## Appendix: Elmore time of a series stack

### 1. Network, conventions and result

A pull-down stack of $n$ equal switches connects an output node to ground. The nodes are numbered upward from ground: node 0 is ground, nodes $1,\dots,n-1$ are internal, and node $n$ is the output. Switch $j$ lies between nodes $j-1$ and $j$. A closed switch is a constant resistance $R$, and an open switch carries no current. Every capacitance is constant and connected to ground,

$$C_k=C_i\quad(1\le k\le n-1),\qquad C_n=C_L .$$

The precharge device is off during the discharge, so no other current enters the output. Time starts when the last open switch closes. The output then stands at $V_0$, and two initial states of the internal nodes are considered.

- **Internal nodes high.** Switches $2,\dots,n$ are already closed, all nodes stand at $V_0$, and the bottom switch closes at $t=0$.
- **Internal nodes discharged.** Switches $1,\dots,n-1$ are already closed, the internal nodes stand at zero, and the top switch closes at $t=0$.

For $t>0$ all switches are closed in both cases, so the two cases share one network and differ in their initial voltages.

The Elmore time of the output is defined as the normalised area under its voltage,

$$T=\frac{1}{V_0}\int_0^\infty v_n(t)\,dt. \tag{1}$$

The results to be derived are

$$T_{\text{high}}=nRC_L+\frac{n(n-1)}{2}RC_i,\qquad T_{\text{dis}}=nRC_L . \tag{2}$$

Let $i_j=(v_j-v_{j-1})/R$ be the current flowing down through switch $j$, with $v_0=0$ and $i_{n+1}=0$. Kirchhoff's current law at node $k$ reads

$$C_k\frac{dv_k}{dt}=i_{k+1}-i_k,\qquad k=1,\dots,n. \tag{3}$$

The area in (1) is finite, as the stored energy $W=\tfrac12\sum_k C_kv_k^2$ shows. Multiplying (3) by $v_k$ and summing over $k$ gives

$$\frac{dW}{dt}=-\frac1R\sum_{j=1}^n(v_j-v_{j-1})^2 .$$

Each $v_k$ is the sum of the first $k$ voltage drops. The Cauchy–Schwarz inequality therefore gives $v_k^2\le n\sum_j(v_j-v_{j-1})^2$. Multiplication by $C_k$ and summation, with $C_{\text{tot}}=\sum_kC_k$, yield

$$2W\le nC_{\text{tot}}\sum_{j=1}^n(v_j-v_{j-1})^2,\qquad \frac{dW}{dt}\le-\frac{2W}{nRC_{\text{tot}}}.$$

Hence $W$, and with it every node voltage, is bounded by a decaying exponential. Integration by parts then has a vanishing boundary term $t\,v_n$, and (1) is also the first moment of the output's normalised rate of fall:

$$T=\int_0^\infty t\left(-\frac{1}{V_0}\frac{dv_n}{dt}\right)dt .$$

### 2. First derivation: charge through each switch

This route integrates the circuit equations over the whole discharge without solving for a waveform.

**Charge.** All voltages vanish as $t\to\infty$. Integrating (3) from zero to infinity gives

$$\int_0^\infty(i_k-i_{k+1})\,dt=C_kv_k(0).$$

Summing from $k=j$ to $k=n$ cancels all currents except $i_j$, because $i_{n+1}=0$. The total charge passing down through switch $j$ is therefore

$$Q_j=\int_0^\infty i_j\,dt=\sum_{k=j}^{n}C_kv_k(0). \tag{4}$$

Switch $j$ carries the charge initially stored at and above node $j$.

**Voltage area.** The drop across switch $j$ is $Ri_j$, so its time integral is $RQ_j$. The output voltage is the sum of all $n$ drops, which gives

$$\int_0^\infty v_n\,dt=R\sum_{j=1}^nQ_j. \tag{5}$$

Inserting (4) and exchanging the order of summation counts the charge of node $k$ once for each of the $k$ switches below it:

$$T=\frac{R}{V_0}\sum_{k=1}^n k\,C_kv_k(0). \tag{6}$$

**Internal nodes high.** Here $v_k(0)=V_0$ for every $k$. Separating the output from the internal nodes gives

$$T_{\text{high}}=nRC_L+RC_i\sum_{k=1}^{n-1}k
=nRC_L+\frac{n(n-1)}2RC_i .$$

**Internal nodes discharged.** Here the term $k=n$ is the one nonzero term of (6), so $T_{\text{dis}}=nRC_L$. The internal capacitances still shape the waveform, but they contribute no initial charge to its area.

Equation (6) also covers partial precharge. If every internal node starts at $\varphi V_0$ with $0\le\varphi\le1$, then

$$T=nRC_L+\varphi\,\frac{n(n-1)}2RC_i .$$

### 3. Second derivation: a random walk absorbed at ground

This route reads the node equations as equations for probabilities and obtains the areas as mean times.

**The walk.** With $f_k=v_k/V_0$, the node equations are

$$\frac{df_k}{dt}=\frac{f_{k+1}-f_k}{RC_i}+\frac{f_{k-1}-f_k}{RC_i}\quad(1\le k\le n-1),\qquad
\frac{df_n}{dt}=\frac{f_{n-1}-f_n}{RC_L}, \tag{7}$$

with $f_0=0$. Consider a walker on the sites $0,1,\dots,n$. From an internal site it jumps up with rate $1/(RC_i)$ and down with the same rate. From site $n$ it jumps down with rate $1/(RC_L)$. At site 0 it is absorbed.

Let $X_t$ be its position, and let $g$ be a function on the sites with $g(0)=0$. Define $u_k(t)$ as the mean of $g(X_t)$ for a walker that starts at site $k$. Conditioning on the first short interval $\delta$ gives, at an internal site,

$$u_k(t+\delta)=\left(1-\frac{2\delta}{RC_i}\right)u_k(t)+\frac{\delta}{RC_i}\bigl[u_{k+1}(t)+u_{k-1}(t)\bigr]+o(\delta).$$

Division by $\delta$ and the limit $\delta\to0$ reproduce the first equation of (7). The same step at site $n$ reproduces the second. Moreover, $u_k(0)=g(k)$. A linear system with constant coefficients has one solution for given initial values, so the choice $g(k)=v_k(0)/V_0$ makes $u_k(t)=f_k(t)$ for all later times.

**Internal nodes high.** Now $g=1$ on sites $1,\dots,n$, and $f_n(t)$ is the probability that a walker started at the output has not yet reached ground. The integral of this survival probability is the mean absorption time, so $T_{\text{high}}$ is the mean time from site $n$ to site 0.

This mean is finite. Within one fixed time interval, absorption has a positive probability from each of the finitely many sites. Let $p>0$ be the smallest of these probabilities. Survival through $m$ intervals then has probability at most $(1-p)^m$, whose sum over $m$ converges.

Let $h_k$ be the mean time that a walker at site $k$ needs to reach site $k-1$ for the first time. From the output the first jump leads down, so

$$h_n=RC_L .$$

At an internal site the mean waiting time is $RC_i/2$. With probability $1/2$ the jump leads down and the passage is complete. With probability $1/2$ it leads up, and the walker must first return to $k$ and then pass from $k$ to $k-1$. Hence

$$h_k=\frac{RC_i}{2}+\frac12\,(h_{k+1}+h_k)
\quad\Longrightarrow\quad h_k=h_{k+1}+RC_i .$$

Starting from $h_n$ and working downward gives

$$h_k=RC_L+(n-k)RC_i. \tag{8}$$

Jumps connect neighbouring sites, so a walker from $n$ to 0 must complete each of the $n$ downward passages in turn. Adding their means gives

$$T_{\text{high}}=\sum_{k=1}^nh_k=nRC_L+\frac{n(n-1)}2RC_i .$$

**Internal nodes discharged.** Now $g$ equals one at site $n$ and zero elsewhere. Then $f_n(t)$ is the probability that the walker is at the output at time $t$, and its integral is the mean total time spent there.

Each visit to the output lasts $RC_L$ on average. After a visit the walker is at site $n-1$. Let $q_k$ be the probability of reaching $n$ before 0 from site $k$. Up and down jumps from internal sites are equally likely, so

$$q_k=\tfrac12(q_{k+1}+q_{k-1}),\qquad q_0=0,\quad q_n=1,$$

with the solution $q_k=k/n$. A visit is thus followed by another with probability $(n-1)/n$ and is the last with probability $1/n$. The mean number of visits, counting the initial one, is

$$\sum_{m=1}^\infty m\,\frac1n\left(\frac{n-1}{n}\right)^{m-1}=n .$$

Multiplication by the mean duration of a visit gives $T_{\text{dis}}=nRC_L$.

The routes also agree term by term in the high case. Equation (4) gives $RQ_k/V_0=RC_L+(n-k)RC_i$, which is the passage time $h_k$ of (8).

### 4. What each route assumes

Both routes use Kirchhoff's current law, a single path to ground, constant switch resistances and no current into the stack from outside during the discharge. They use the remaining premises differently.

**The charge route** needs the initial and final charge of each node, but not the path between them. If the charge on node $k$ is a function $q_k(v_k)$ with $q_k(0)=0$, the product $C_kv_k(0)$ in (4) is replaced by $q_k(v_k(0))$, provided that all nodes discharge to zero. Constant resistance is essential to the step from (4) to (5): for a resistance that varies during the transient, the integral of resistance times current is not a fixed resistance times the total charge. Equal resistances are a simplification. With resistances $R_j$, the same steps give

$$T=\frac1{V_0}\sum_{j=1}^nR_j\sum_{k=j}^nC_kv_k(0).$$

**The random-walk route** needs constant capacitances as well as constant resistances, because their products set the fixed jump rates. It also uses capacitances to ground, which place a single time derivative in each node equation. It then relies on the Markov property: after each arrival at a site, the subsequent motion depends on that site and not on the earlier path. Equal resistances make the two jumps from an internal site equally likely. For unequal resistances the first-step equation becomes

$$h_k=R_kC_k+\frac{R_k}{R_{k+1}}h_{k+1},\qquad h_n=R_nC_n,$$

and its solution $h_k=R_k\sum_{m=k}^nC_m$ again matches the charge route.

Neither route identifies $T$ with the time at which the output crosses a chosen logic threshold. That time requires the waveform.

### 5. Explicit waveforms for two switches

Take a model stack with $n=2$ and $C_L=2C_i/3$, and measure time by $\theta=t/(RC_i)$. Equations (7) become

$$\frac{df_1}{d\theta}=f_2-2f_1,\qquad \frac{df_2}{d\theta}=\frac32(f_1-f_2).$$

The decay rates are $1/2$ and $3$. For the internal node initially high, the solution with $f_1(0)=f_2(0)=1$ is

$$f_1=\frac{4e^{-\theta/2}+e^{-3\theta}}5,\qquad
f_2=\frac{6e^{-\theta/2}-e^{-3\theta}}5 .$$

The area under $f_2$ is $12/5-1/15=7/3$. Formula (2) gives the same value, $2\cdot2/3+1=7/3$.

For the internal node initially discharged, the solution with $f_1(0)=0$ and $f_2(0)=1$ is

$$f_1=\frac{2e^{-\theta/2}-2e^{-3\theta}}5,\qquad
f_2=\frac{3e^{-\theta/2}+2e^{-3\theta}}5 .$$

Its output area is $6/5+2/15=4/3$, which equals $2\cdot2/3$.

The output reaches $V_0/2$ at $\theta=$ 1.75 in the first case and at $\theta=$ 0.626 in the second. Both crossings come before the corresponding Elmore times, $7/3$ and $4/3$. In this model the Elmore time and the half-voltage delay are therefore different quantities.

The normalised output voltage $f_2=v_2/V_0$ is plotted against $\theta$ for both initial states, with $n=2$ and $C_L=2C_i/3$ held fixed. The output falls faster when the internal node starts discharged, and each curve crosses the half-voltage line before the vertical line that marks its Elmore time.

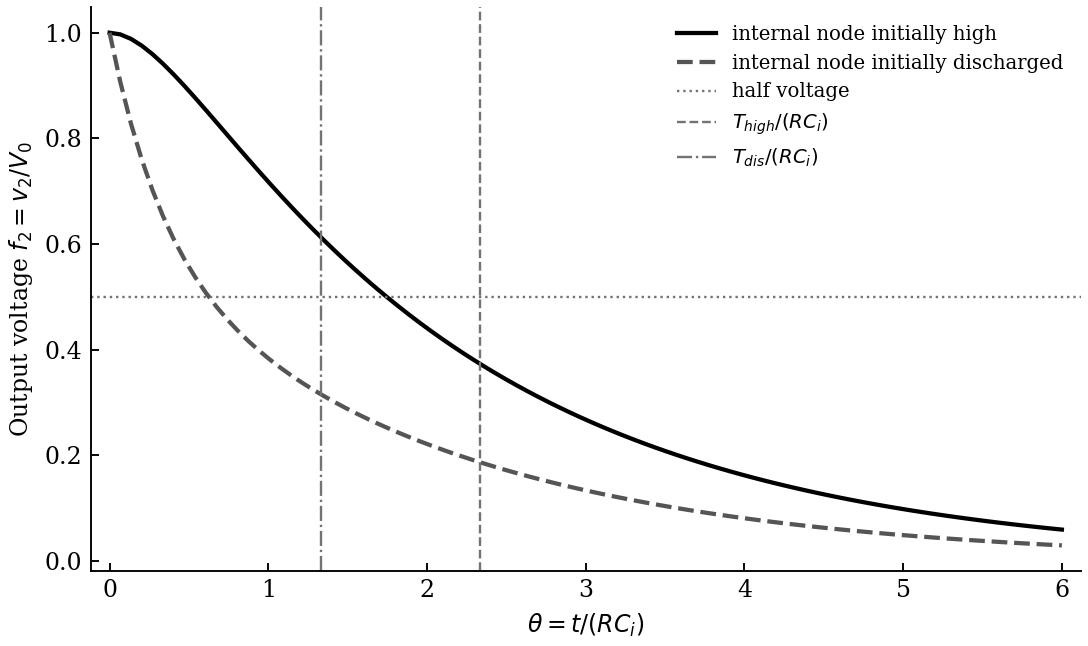

### 6. Eight-high precharged decoder pull-down

Consider a model decoder pull-down with $n=8$ and $V_0=$ 1.8 V. The assumed parameters are a switch resistance of 2000 Ω, a load of 40 fF and an internal-node capacitance of 3 fF. All seven internal nodes are first taken to be precharged to $V_0$.

The table lists the charge through each switch and the corresponding contribution $RQ_j/V_0$ to the Elmore time.

| Switch $j$, from ground | $Q_j$ (fC) | $RQ_j/V_0$ (ps) |
|:--:|--:|--:|
| 1 | 109.8 | 122.0 |
| 2 | 104.4 | 116.0 |
| 3 | 99.0 | 110.0 |
| 4 | 93.6 | 104.0 |
| 5 | 88.2 | 98.0 |
| 6 | 82.8 | 92.0 |
| 7 | 77.4 | 86.0 |
| 8 | 72.0 | 80.0 |

The last column adds up to

$$T_{\text{high}}=8RC_L+28RC_i,$$

which is 808.0 ps. The load term contributes 640.0 ps and the internal nodes contribute 168.0 ps, or 20.8 percent of the total.

If the internal nodes start discharged, each switch carries the same charge $V_0C_L$, and the Elmore time is the load term alone. The supply voltage sets the charges, but it cancels from both Elmore times because the model resistances and capacitances are constant.

Equation (2) also gives the cost of extending the stack. At constant $R$, $C_L$ and $C_i$, with all internal nodes high,

$$T_{\text{high}}(n+1)-T_{\text{high}}(n)=RC_L+nRC_i .$$

Going from seven to eight switches therefore adds $RC_L+7RC_i$, or 122.0 ps in this model. With discharged internal nodes the same extension adds $RC_L$, or 80.0 ps.